# How a carbon variation in the spacer changes gate capacitance

A spacer separates a gate at potential $V$ from a contact at potential $0$. Its permittivity $\varepsilon(\mathbf r)$ is positive, isotropic and independent of the field. The spacer holds no free charge, the electrode shapes are fixed, and no electric flux crosses the rest of the boundary. The parasitic capacitance is $C=Q/V$, where $Q$ is the charge on the gate.

A variation in carbon content changes the permittivity by $\delta\varepsilon(\mathbf r)$. The first-order change in capacitance is

$$
\delta C=\frac{1}{V^2}\int \delta\varepsilon\,|\nabla\phi|^2\,d\mathbf r ,
$$

where $\phi$ is the potential before the change. A spacer with one unknown potential shows this in closed form.

## Step 1: Build the model

Take a model SiOCN spacer made of two flat layers parallel to the electrodes. Each has area $A$ and thickness $d$. Layer 1 touches the gate and layer 2 touches the contact. Their permittivities are $\varepsilon_i=\varepsilon_0k_i$.

The model assumes that more carbon means a lower $k$. Layer 1 is the carbon-rich one, with assumed $k_1=$ 4.0; layer 2 has assumed $k_2=$ 5.0. The dimensions are $d=$ 4 nm and $A=$ 1500 nm², and the voltage is $V=$ 0.7 V.

The one unknown is the potential $u$ at the interface between the layers.

**Predict:** which layer has the stronger field?

Without interface charge, the normal displacement is continuous:

$$
\varepsilon_1\frac{V-u}{d}=\varepsilon_2\frac{u}{d}
\quad\Rightarrow\quad
u=\frac{\varepsilon_1}{\varepsilon_1+\varepsilon_2}V .
$$

The field magnitudes are therefore

$$
E_1=\frac{\varepsilon_2}{\varepsilon_1+\varepsilon_2}\frac Vd,
\qquad
E_2=\frac{\varepsilon_1}{\varepsilon_1+\varepsilon_2}\frac Vd .
$$

The layer with the lower permittivity has the stronger field. Here $E_1=$ 0.0972 V/nm and $E_2=$ 0.0778 V/nm.

The gate charge is $Q=A\varepsilon_1E_1$, so

$$
C=\frac Ad\,\frac{\varepsilon_1\varepsilon_2}{\varepsilon_1+\varepsilon_2}.
$$

At the stated voltage, the gate charge is 32.2 elementary charges.

## Step 2: Differentiate the capacitance

**Predict:** if $\varepsilon_1$ changes, the interface potential $u$ moves too. Does the first-order result need the shift in $u$?

Differentiate the closed form, which contains that shift in full:

$$
\frac{\partial C}{\partial\varepsilon_1}
=\frac Ad\left(\frac{\varepsilon_2}{\varepsilon_1+\varepsilon_2}\right)^2
=\frac{Ad\,E_1^2}{V^2},
\qquad
\frac{\partial C}{\partial\varepsilon_2}
=\frac{Ad\,E_2^2}{V^2}.
$$

Each derivative is the layer volume $Ad$ times the square of the original field, divided by $V^2$. Adding the two contributions gives

$$
\delta C=\frac{Ad}{V^2}\left(\delta\varepsilon_1E_1^2+\delta\varepsilon_2E_2^2\right).
$$

This is the general integral evaluated for two uniform layers. The shift in $u$ is not needed at first order.

The ratio of the two sensitivities is $(E_1/E_2)^2=(k_2/k_1)^2=$ 1.56. For equal small reductions in $k$, the carbon-rich layer gives the larger benefit.

## Step 3: See why the general formula agrees

Let primes mark quantities after the permittivity change, with the same electrode potentials.

**Predict:** what does $\int\varepsilon'\nabla\phi'\cdot\nabla\phi\,d\mathbf r$ equal?

Since $\nabla\cdot(\varepsilon'\nabla\phi')=0$, the divergence theorem turns the integral into a surface term. The contact contributes zero because $\phi=0$ there, and the remaining boundary carries no flux. The gate contributes $VQ'$. Thus

$$
\int\varepsilon'\nabla\phi'\cdot\nabla\phi\,d\mathbf r=C'V^2 .
$$

Exchanging the roles of the two states gives

$$
\int\varepsilon\nabla\phi\cdot\nabla\phi'\,d\mathbf r=CV^2 .
$$

Subtract the second equation from the first:

$$
C'-C=\frac1{V^2}\int\delta\varepsilon\,\nabla\phi\cdot\nabla\phi'\,d\mathbf r .
$$

This holds for a finite change. The potential shift $\eta=\phi'-\phi$ vanishes on the electrodes and obeys

$$
\nabla\cdot(\varepsilon'\nabla\eta)=-\nabla\cdot(\delta\varepsilon\nabla\phi).
$$

Its source is proportional to $\delta\varepsilon$, so $\eta$ begins at first order. Replacing $\phi'$ by $\phi$ then alters $C'-C$ at second order, and the first-order formula follows.

## Step 4: Test a finite change

**Predict:** when $\varepsilon_1$ is lowered by a finite amount, is the true reduction in $C$ larger or smaller than the first-order estimate?

In the model, changing layer 1 alone gives

$$
C'-C=\frac{Ad}{V^2}\,\delta\varepsilon_1E_1E_1'
=\frac{Ad}{V^2}\,\delta\varepsilon_1E_1^2\,
\frac{\varepsilon_1+\varepsilon_2}{\varepsilon_1+\varepsilon_2+\delta\varepsilon_1}.
$$

For $\delta\varepsilon_1<0$ with $\varepsilon_1+\delta\varepsilon_1>0$, the last factor exceeds one. The true reduction is larger, because the field in layer 1 rises as its permittivity falls.

Now compare three kinds of carbon variation:

- **Equal decrement:** one layer's $k$ falls by an assumed 0.2.
- **Common replacement:** one layer is replaced by a film with assumed $k_L=$ 3.5.
- **Redistribution:** $k_1$ falls and $k_2$ rises, each by 0.2.

**Predict:** in which layer does the common replacement help more?

| Change | First-order reduction in $C$ (%) | Closed-form reduction in $C$ (%) |
|---|---:|---:|
| Decrement in layer 1 | 2.78 | 2.84 |
| Decrement in layer 2 | 1.78 | 1.82 |
| Replacement of layer 1 | 6.94 | 7.35 |
| Replacement of layer 2 | 13.3 | 16 |
| Redistribution | 1 | 1.20 |

The equal decrement helps more in layer 1, where the original field is stronger. The common replacement helps more in layer 2, where the field is weaker. There is no contradiction: layer 2 starts at a higher $k$, so the replacement gives it a larger $|\delta\varepsilon|$. At first order, the quantity to compare is the product $\delta\varepsilon\,|\nabla\phi|^2$, integrated over the changed volume.

The reduction in $C$ is plotted against the decrement in one layer's $k$, starting from $k_1=$ 4.0 and $k_2=$ 5.0, with the other layer left unchanged. For each layer, the closed-form curve starts along the first-order line and rises increasingly above it. At every equal nonzero decrement, the closed-form reduction is larger for layer 1 than for layer 2.

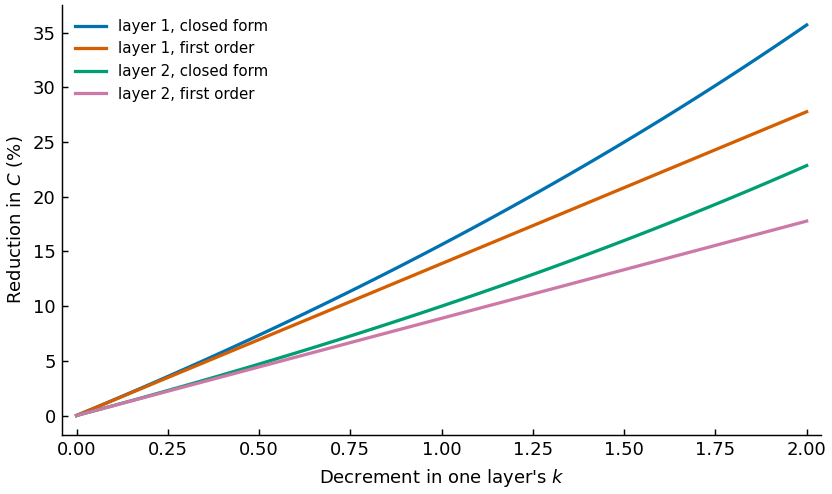

## Step 5: Keep the average fixed

The redistribution leaves the average permittivity unchanged.

**Predict:** why does the capacitance still change?

Write $\delta k>0$ for the amount by which $k_1$ falls and $k_2$ rises. The closed form gives

$$
\frac{C'-C}{C}
=-\frac{(k_2-k_1)\,\delta k}{k_1k_2}
-\frac{(\delta k)^2}{k_1k_2}.
$$

The first term is the field-weighted result: the decrease in layer 1 carries the weight $E_1^2$, and the increase in layer 2 carries the smaller weight $E_2^2$. The second term comes from the response of the potential.

The average permittivity therefore does not determine the capacitance change. At first order, the required information is where the permittivity changes, by how much, and the square of the original field there. For equal small decrements in equal small volumes, the reduction is greatest where that field is strongest.